Dear colleague,

For $N$ hydrogen molecules that do not interact, second-order Brillouin--Wigner perturbation theory (BW2) with the Epstein--Nesbet partition gives a correlation energy that grows in magnitude as $\sqrt N$ at large $N$, whereas the eigenvalue it approximates is proportional to $N$. I shall derive this for you in a minimal basis, where that eigenvalue, the BW2 energy and the second-order Rayleigh--Schr\"odinger (RS2) energy all have closed forms.

\subsection*{Premises and conventions}

My first premise fixes the description of one molecule. Its nuclei are clamped, and its two electrons obey the non-relativistic Coulomb Hamiltonian. Each nucleus carries one real, normalised $s$ function, $\chi_A$ or $\chi_B$, and inversion through the midpoint of the bond exchanges the two. With their overlap $\sigma=\langle\chi_A|\chi_B\rangle$, the orthonormal orbitals of even and odd parity are
\begin{equation}
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+\sigma)}},\qquad
u=\frac{\chi_A-\chi_B}{\sqrt{2(1-\sigma)}} .
\end{equation}
Two electrons in these orbitals form six determinants. Four have one electron in each orbital and are odd. The other two, $|g\bar g\rangle$ and $|u\bar u\rangle$, where a bar marks spin down, are even singlets. The Hamiltonian commutes with inversion, so it does not connect the even determinants with the odd ones, and I work in the space of the two even ones. The Fock operator of $|g\bar g\rangle$ likewise does not mix $g$ with $u$. This determinant therefore solves the restricted Hartree--Fock equations, and I take it as the reference.

Let $h_{gg}$ and $h_{uu}$ be the orbital expectation values of the kinetic energy plus the nuclear attraction, and let $V_{\rm nn}$ be the nuclear repulsion. With $v(r_{12})$ the Coulomb repulsion of two electrons, define
\begin{equation}
(ab|cd)=\iint a(\mathbf r_1)\,b(\mathbf r_1)\,v(r_{12})\,c(\mathbf r_2)\,d(\mathbf r_2)\,\mathrm d^3r_1\,\mathrm d^3r_2 .
\end{equation}
The Slater--Condon rules give the two diagonal elements of the Hamiltonian and the element between the determinants:
\begin{align}
E_g&=2h_{gg}+(gg|gg)+V_{\rm nn},\\
E_u&=2h_{uu}+(uu|uu)+V_{\rm nn},\\
K&=(gu|gu).
\end{align}
The coupling $K$ is the Coulomb integral of the distribution $gu$ with itself, and it is positive because the Coulomb kernel is positive definite. My second premise is that the reference lies below the other determinant, so that the gap
\begin{equation}
2\Delta=E_u-E_g
\end{equation}
is positive.

My third premise defines ``far separated''. The $N$ molecules are identical, each holds two electrons, and I take the limit in which all overlaps and interactions between different molecules vanish. The total Hamiltonian $H$ is then a sum of $N$ molecular Hamiltonians, each acting on its own molecule.

I measure the energy of the assembly from its reference value $NE_g$, so every total energy below is a correlation energy. I call an energy $E(N)$ \emph{additive} if $E(N+N')=E(N)+E(N')$ for all $N$ and $N'$, and \emph{extensive} if $E(N)/N$ tends to a finite, non-zero limit as $N\to\infty$. Throughout I use the abbreviation
\begin{equation}
S_N=\sqrt{\Delta^2+NK^2},\qquad (S_N-\Delta)(S_N+\Delta)=NK^2 .
\label{eq:S}
\end{equation}

\subsection*{The eigenvalue to be approximated}

In the basis $|g\bar g\rangle$, $|u\bar u\rangle$, and with $E_g$ subtracted, the Hamiltonian of one molecule is
\begin{equation}
H_{\rm mol}=\begin{pmatrix}0&K\\ K&2\Delta\end{pmatrix}.
\label{eq:mol}
\end{equation}
Its secular equation is $\varepsilon(\varepsilon-2\Delta)=K^2$, with roots $\Delta\pm S_1$. From here on $\varepsilon$ denotes the lower root, which Eq.~\eqref{eq:S} lets you write in two ways:
\begin{equation}
\varepsilon=\Delta-S_1=-\frac{K^2}{\Delta+S_1}.
\label{eq:eps}
\end{equation}
Its eigenvector is $|g\bar g\rangle+t\,|u\bar u\rangle$, and the first row of the eigenvalue equation gives $t=\varepsilon/K$.

Each molecular determinant is created by a pair of fermion operators, and pairs that belong to different molecules commute. The antisymmetric states of the assembly can therefore be handled as ordinary tensor products, with no extra signs. There are $2^N$ such configurations. I call a molecule excited when it is in $|u\bar u\rangle$, and I label a configuration $|I\rangle$ by the set $I$ of its excited molecules, whose number is $m_I$. The reference $\Phi_0$ is the configuration with no excited molecule.

Because $H$ is a sum of terms that act on separate factors, the products of molecular eigenvectors form a complete set of its eigenvectors, and its eigenvalues are sums of molecular eigenvalues. The lowest one, which is the full configuration interaction (FCI) energy in this space, belongs to the product in which every molecule takes the lower root:
\begin{equation}
\Psi=\bigotimes_{i=1}^{N}\bigl(|g\bar g\rangle_i+t\,|u\bar u\rangle_i\bigr),\qquad
E_{\rm FCI}=N\varepsilon .
\label{eq:fci}
\end{equation}
This energy is negative, additive and extensive. The vector $\Psi$ satisfies $\langle\Phi_0|\Psi\rangle=1$, which is the normalisation I shall use in the perturbation theory.

\subsection*{The perturbation and its matrix elements}

My fourth premise is the partition $H=H_0+V$ in which $H_0$ is the diagonal part of $H$ in the basis of configurations and $V$ is the rest (the Epstein--Nesbet partition). Let $n_i$ be the projector on the excited state of molecule $i$, and let $x_i$ interchange the two states of that molecule. Equation~\eqref{eq:mol} then gives
\begin{equation}
H_0=2\Delta\sum_{i=1}^N n_i,\qquad V=K\sum_{i=1}^N x_i .
\end{equation}
A configuration has the unperturbed energy $2m_I\Delta$, so $\Phi_0$ is the non-degenerate ground state of $H_0$, with energy zero. The operator $V$ changes the number of excited molecules by one. Its diagonal elements vanish, and with them the first-order energy $\langle\Phi_0|V|\Phi_0\rangle$.

Both $H_0$ and $V$ are unchanged by a permutation of the molecules, and so is $\Phi_0$. Every vector that they generate from $\Phi_0$ is thus a combination of the normalised symmetric states
\begin{equation}
\Phi_m=\binom{N}{m}^{-1/2}\sum_{m_I=m}|I\rangle,\qquad m=0,1,\dots,N .
\end{equation}
When $V$ acts on $\Phi_m$, each configuration with $m+1$ excited molecules is reached in $m+1$ ways, since any of its excited molecules can be the one just added. Including the normalisation factors, you find
\begin{equation}
b_m\equiv\langle\Phi_{m+1}|V|\Phi_m\rangle
=K(m+1)\sqrt{\frac{\binom{N}{m+1}}{\binom{N}{m}}}
=K\sqrt{(m+1)(N-m)} .
\label{eq:b}
\end{equation}
Since $V$ is real and symmetric, the element for the downward step is the same, and
\begin{equation}
V\Phi_m=b_m\Phi_{m+1}+b_{m-1}\Phi_{m-1},\qquad H_0\Phi_m=2m\Delta\,\Phi_m ,
\label{eq:ladder}
\end{equation}
with $b_{-1}=b_N=0$. The problem has become a ladder whose rungs are equally spaced in unperturbed energy. Its first two couplings satisfy $b_0^2=NK^2$ and $b_1^2=2(N-1)K^2$.

\subsection*{The Brillouin--Wigner expansion}

Start from $(H_0+V)\Psi=E\Psi$ with $E<0$ and $\langle\Phi_0|\Psi\rangle=1$, conditions that the ground state \eqref{eq:fci} meets. Projection on $\Phi_0$, with $H_0\Phi_0=0$, gives
\begin{equation}
E=\langle\Phi_0|V|\Psi\rangle .
\label{eq:proj}
\end{equation}
The complementary projector $Q=1-|\Phi_0\rangle\langle\Phi_0|$ commutes with $H_0$, so applying it to the same equation gives
\begin{equation}
(E-H_0)\,Q\Psi=QV\Psi .
\end{equation}
On the range of $Q$ the eigenvalues of $H_0$ are at least $2\Delta$. For $E\le0$ the operator $E-H_0$ is therefore invertible there, and its inverse is the reduced resolvent
\begin{equation}
R(E)=\sum_{m_I\ge1}\frac{|I\rangle\langle I|}{E-2m_I\Delta}.
\end{equation}
It annihilates $\Phi_0$ and divides every other $\Phi_m$ by $E-2m\Delta$. Adding $\Phi_0$ to $Q\Psi=R(E)V\Psi$ yields
\begin{equation}
\Psi=\Phi_0+R(E)V\Psi .
\label{eq:iter}
\end{equation}
Now substitute Eq.~\eqref{eq:iter} into itself until $\Psi$ on the right carries $M$ factors $R(E)V$, and insert the result into Eq.~\eqref{eq:proj}:
\begin{align}
E&=\sum_{k=1}^{M}T_k(E)+\langle\Phi_0|V\,[R(E)V]^M|\Psi\rangle ,\label{eq:bw}\\
T_k(E)&=\langle\Phi_0|V\,[R(E)V]^{k-1}|\Phi_0\rangle .
\end{align}
This is an identity after finitely many substitutions, so it needs no assumption about convergence. Brillouin--Wigner theory of order $M$ is defined by dropping the last term of Eq.~\eqref{eq:bw} and solving the remaining equation for $E$, with the same $E$ on both sides.

By Eq.~\eqref{eq:ladder}, you can read $T_k$ as a sum over walks of $k$ steps on the ladder. Each walk starts and ends at $m=0$ and avoids that rung in between, because $R$ annihilates $\Phi_0$. A step between $m$ and $m+1$ contributes $b_m$, and an intermediate visit to rung $m$ contributes $1/(E-2m\Delta)$. A walk that returns has as many upward as downward steps, so every $T_k$ of odd order vanishes.

\subsection*{The two second-order energies}

At second order there is one walk, $0\to1\to0$. It gives $T_2(E)=b_0^2/(E-2\Delta)$, and the BW2 equation is
\begin{equation}
E=\frac{NK^2}{E-2\Delta}.
\label{eq:bw2}
\end{equation}
Multiplication by $E-2\Delta$ turns it into $E^2-2\Delta E-NK^2=0$, whose roots are $\Delta\pm S_N$. The upper root is positive and tends to $2\Delta$ as $K\to0$. The lower root is negative and tends to the unperturbed reference energy, zero, so it is the one we need:
\begin{equation}
\boxed{E_{\rm BW}(N)=\Delta-\sqrt{\Delta^2+NK^2}} .
\label{eq:result}
\end{equation}
For $N=1$ it coincides with Eq.~\eqref{eq:eps}.

For Rayleigh--Schr\"odinger theory, replace $V$ by $\lambda V$ and expand both the eigenvalue and the eigenvector in powers of $\lambda$. Such series exist near $\lambda=0$ because the unperturbed level is non-degenerate. Write $E=\lambda E^{(1)}+\lambda^2E^{(2)}+\cdots$ and $\Psi=\Phi_0+\lambda\Psi^{(1)}+\cdots$. Equation~\eqref{eq:proj} gives $E^{(1)}=0$ and $E^{(2)}=\langle\Phi_0|V|\Psi^{(1)}\rangle$. In Eq.~\eqref{eq:iter} the second term already carries one factor $\lambda$, so to first order the resolvent is taken at $E=0$, and $\Psi^{(1)}=R(0)V\Phi_0$. Hence $E^{(2)}=T_2(0)$, and at $\lambda=1$
\begin{equation}
E_{\rm RS}(N)=-\frac{NK^2}{2\Delta}.
\label{eq:rs}
\end{equation}
This energy is additive and extensive. Dividing it by Eq.~\eqref{eq:fci}, with the second form of $\varepsilon$, gives
\begin{equation}
\frac{E_{\rm RS}}{E_{\rm FCI}}=\frac{\Delta+S_1}{2\Delta}>1 .
\label{eq:rsratio}
\end{equation}
RS2 thus lies below the FCI energy, with a relative error that is the same for every $N$.

\subsection*{The loss of extensivity}

Apply Eq.~\eqref{eq:S} to Eq.~\eqref{eq:result} and divide by $N$:
\begin{equation}
\frac{E_{\rm BW}(N)}{N}=-\frac{K^2}{\Delta+S_N}.
\label{eq:per}
\end{equation}
Since $S_N$ increases strictly and without bound, the BW2 energy per molecule rises monotonically to zero. BW2 is therefore not extensive. To obtain its growth law, use $S_N^2-NK^2=\Delta^2$ to write $S_N-K\sqrt N=\Delta^2/(S_N+K\sqrt N)$, so that
\begin{equation}
E_{\rm BW}(N)=-K\sqrt N+\Delta-\frac{\Delta^2}{S_N+K\sqrt N}.
\end{equation}
The fraction on the right lies between $0$ and $\Delta$ and vanishes as $N\to\infty$. It follows that
\begin{equation}
-K\sqrt N<E_{\rm BW}(N)<-K\sqrt N+\Delta,\qquad
\lim_{N\to\infty}\frac{E_{\rm BW}(N)}{-K\sqrt N}=1 .
\label{eq:limit}
\end{equation}
The leading term is independent of the gap, while the difference $E_{\rm BW}+K\sqrt N$ tends to $\Delta$.

The fraction of the FCI correlation energy that BW2 recovers is the ratio of Eqs.~\eqref{eq:per} and \eqref{eq:eps},
\begin{equation}
f_N=\frac{E_{\rm BW}}{E_{\rm FCI}}=\frac{\Delta+S_1}{\Delta+S_N}.
\label{eq:f}
\end{equation}
It equals one for a single molecule and falls towards zero as $N^{-1/2}$. If you treat $N$ as continuous, it equals one half when $S_N=\Delta+2S_1$. Squaring this condition gives $NK^2=4S_1(\Delta+S_1)$, or
\begin{equation}
N_{1/2}=\frac{4S_1(\Delta+S_1)}{K^2}.
\label{eq:half}
\end{equation}
This number is finite for every non-zero coupling, so a weak coupling postpones the loss without preventing it.

The loss also enters energy differences. Write $e(N)=E_{\rm BW}(N)/N$, and compare one calculation on $N+N'$ molecules with separate calculations on groups of $N$ and $N'$:
\begin{align}
D(N,N')&=E_{\rm BW}(N+N')-E_{\rm BW}(N)-E_{\rm BW}(N')\notag\\
&=N\,[e(N+N')-e(N)]+N'\,[e(N+N')-e(N')] .
\label{eq:D}
\end{align}
Both brackets are positive because $e$ increases strictly. BW2 is thus not additive: if you formed an interaction energy by this subtraction, you would obtain a repulsion between groups whose Hamiltonian contains no interaction. For two single molecules it is $D(1,1)=2S_1-S_2-\Delta$.

You can locate the cause by writing the secular equation of one molecule and Eq.~\eqref{eq:bw2} in the same form:
\begin{equation}
\varepsilon=-\frac{K^2}{2\Delta+|\varepsilon|},\qquad
e(N)=-\frac{K^2}{2\Delta+N|e(N)|}.
\label{eq:gap}
\end{equation}
In the FCI solution the denominator of each molecule contains its own correlation energy. In BW2 it contains the correlation energy of the whole assembly, so each added molecule widens the effective gap of all the others. Equations \eqref{eq:result} to \eqref{eq:gap} hold for all $N\ge1$, $\Delta>0$ and $K>0$ under the four premises, and no smallness of $K/\Delta$ was used in solving the BW2 equation.

\subsection*{What the truncation removes}

The vector that belongs to BW2 is the first iterate of Eq.~\eqref{eq:iter},
\begin{equation}
\Psi_{\rm BW}=\Phi_0+c\,\Phi_1,\qquad c=\frac{K\sqrt N}{E_{\rm BW}-2\Delta}.
\end{equation}
The definition of $c$ and the BW2 equation, which now reads $E_{\rm BW}=cK\sqrt N$, are the second and first rows of
\begin{equation}
\begin{pmatrix}0&K\sqrt N\\ K\sqrt N&2\Delta\end{pmatrix}
\begin{pmatrix}1\\ c\end{pmatrix}
=E_{\rm BW}\begin{pmatrix}1\\ c\end{pmatrix}.
\label{eq:cid}
\end{equation}
The matrix is $H$ restricted to $\Phi_0$ and $\Phi_1$. Within the space of configurations with at most one excited molecule, the remaining $N-1$ combinations are orthogonal to $\Phi_1$, do not couple to $\Phi_0$ and have the energy $2\Delta$. One excited molecule means two promoted electrons, so in this model BW2 equals configuration interaction with double excitations. By the variational principle $E_{\rm BW}\ge E_{\rm FCI}$, in agreement with Eq.~\eqref{eq:f}.

Both energies are eigenvalues of Hermitian matrices in which $2\Delta$ multiplies the number of excited molecules. The Hellmann--Feynman theorem then gives the mean of that number in the normalised state as $\bar m=\tfrac12\,\partial E/\partial\Delta$, at fixed $K$:
\begin{equation}
\bar m_{\rm FCI}=\frac N2\Bigl(1-\frac{\Delta}{S_1}\Bigr),\qquad
\bar m_{\rm BW}=\frac12\Bigl(1-\frac{\Delta}{S_N}\Bigr)<\frac12 .
\label{eq:m}
\end{equation}
The FCI state excites a fixed fraction of the molecules on average. The BW2 vector cannot follow it as $N$ grows, because it has no component with two or more molecules excited at once.

The same omission appears in the expansion in powers of $K$ at fixed $N$. The binomial series of the square roots, which converge for $NK^2<\Delta^2$ and $K^2<\Delta^2$ respectively, give
\begin{align}
E_{\rm BW}&=-\frac{NK^2}{2\Delta}+\frac{N^2K^4}{8\Delta^3}+O(K^6),\label{eq:serbw}\\
E_{\rm FCI}&=-\frac{NK^2}{2\Delta}+\frac{NK^4}{8\Delta^3}+O(K^6).\label{eq:serfci}
\end{align}
Both begin with the RS2 energy, but at order $K^4$ BW2 exceeds the FCI energy by $N(N-1)K^4/(8\Delta^3)$. This excess is proportional to the number of pairs of molecules, although no pair interacts. It comes from the energy in the denominator of $T_2$: expanding $T_2(E)=-NK^2/(2\Delta)-NK^2E/(4\Delta^2)+\cdots$ and inserting $E=-NK^2/(2\Delta)$ in the second term reproduces the $N^2$ term of Eq.~\eqref{eq:serbw}.

The term that cancels the excess is among those dropped from Eq.~\eqref{eq:bw}. At fourth order the single allowed walk is $0\to1\to2\to1\to0$, which passes through the configurations with two excited molecules. It contributes
\begin{equation}
T_4(E)=\frac{b_0^2\,b_1^2}{(E-2\Delta)^2(E-4\Delta)}
=\frac{2N(N-1)K^4}{(E-2\Delta)^2(E-4\Delta)} .
\end{equation}
Since $E$ is of order $K^2$, setting $E=0$ here changes $T_4$ at order $K^6$. With $M=5$ the last term of Eq.~\eqref{eq:bw} contains six factors $V$, and $T_3=T_5=0$. The complete contribution of order $K^4$ is therefore the one from $T_2$ plus $T_4(0)$:
\begin{equation}
\frac{N^2K^4}{8\Delta^3}-\frac{N(N-1)K^4}{8\Delta^3}=\frac{NK^4}{8\Delta^3},
\end{equation}
which agrees with Eq.~\eqref{eq:serfci}. The two contributions proportional to $N^2$ have the same order in $K$ but belong to different Brillouin--Wigner orders. BW2 keeps one and discards the other, whereas a truncation by powers of $K$ keeps or discards them together.

Raising the order to a fixed $M\ge2$ does not restore extensivity. There are at most $2^k$ walks of $k\le M$ steps, and none rises above rung $M/2$. By Eq.~\eqref{eq:b} each step contributes at most $K\sqrt{MN/2}$, and for $E<0$ each of the $k-1$ denominators exceeds $|E|$ in magnitude. With $B=K\sqrt{2MN}$ you therefore have $|T_k|\le B^k/|E|^{k-1}$, and any negative root of the equation of order $M$ obeys
\begin{equation}
1\le\sum_{k=2}^{M}\Bigl(\frac{B}{|E|}\Bigr)^{k}.
\end{equation}
If $|E|$ were at least $2B$, the sum would be below $\sum_{k\ge2}2^{-k}=1/2$, a contradiction. Hence $|E|<K\sqrt{8MN}$, and the energy per molecule again tends to zero as $N\to\infty$.

\subsection*{A numerical illustration}

Take far-separated minimal-basis H$_2$ molecules with the assumed model parameters $\Delta=20$~eV and $K=5$~eV. All the numbers that follow belong to this model. Equation~\eqref{eq:eps} gives $\varepsilon=-615.5$~meV per molecule, and Eq.~\eqref{eq:rs} gives $-625.0$~meV per molecule. By Eq.~\eqref{eq:rsratio}, RS2 overestimates the magnitude of the correlation energy by 1.54 per cent at every $N$. The BW2 values follow from Eqs.~\eqref{eq:result}, \eqref{eq:per} and \eqref{eq:f}, and the last column shows the approach to the limit \eqref{eq:limit}.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$N$ & $E_{\rm BW}$ (eV) & $E_{\rm BW}/N$ (meV) & $f_N$ & $E_{\rm BW}/(-K\sqrt N)$\\
\hline
1 & $-0.6155$ & $-615.5$ & 1.000 & 0.123\\
2 & $-1.213$ & $-606.6$ & 0.985 & 0.172\\
10 & $-5.495$ & $-549.5$ & 0.893 & 0.348\\
100 & $-33.85$ & $-338.5$ & 0.550 & 0.677\\
1000 & $-139.4$ & $-139.4$ & 0.226 & 0.881\\
10000 & $-480.4$ & $-48.0$ & 0.078 & 0.961\\
\hline
\end{tabular}
\end{center}

For two molecules the spurious repulsion \eqref{eq:D} is $17.9$~meV. The magnitude of the BW2 error per molecule is $8.93$~meV at $N=2$ and $17.4$~meV at $N=3$, against a constant $9.47$~meV for RS2. Since the BW2 error per molecule increases with $N$, RS2 is the closer of the two for every $N\ge3$ in this model. By Eq.~\eqref{eq:half}, the recovered fraction first drops below one half at $N=134$.

The BW2 energy follows the FCI line $N|\varepsilon|$ for a few molecules, then bends away and approaches $K\sqrt N$ from below. The figure shows the magnitudes of both correlation energies against $N$, at fixed $\Delta=20$~eV and $K=5$~eV, on logarithmic axes, where the loss of extensivity appears as a fall of the slope from nearly one to one half. The vertical line marks $N_{1/2}$, at which BW2 recovers half of the FCI value.

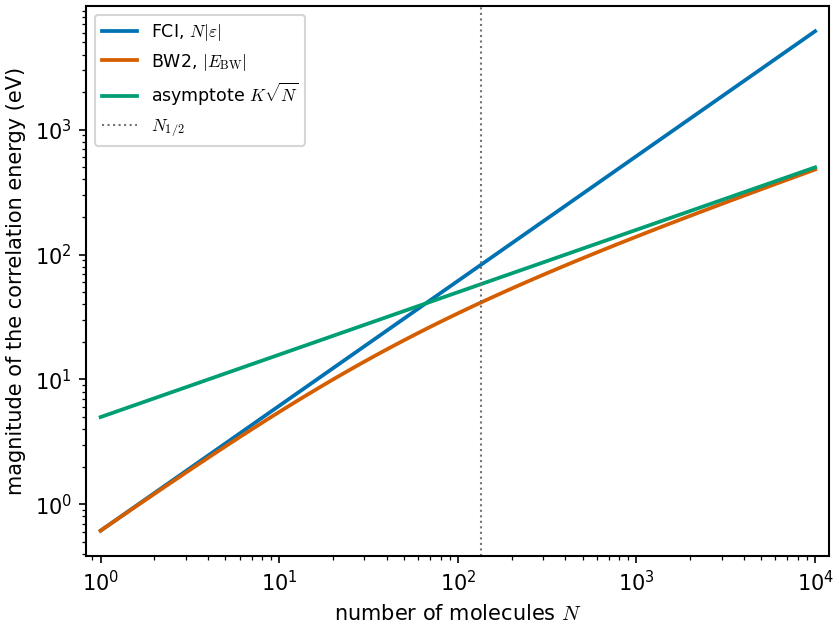

At $N=100$ the BW2 denominator in Eq.~\eqref{eq:gap} has grown to $73.9$~eV, while the FCI denominator is $40.6$~eV. Equation~\eqref{eq:m} gives a mean of 1.49 excited molecules in the FCI state and 0.314 in the BW2 vector. For these molecules you would obtain a correlation energy of $-62.5$~eV from RS2 and $-33.9$~eV from BW2, against the FCI value of $-61.6$~eV.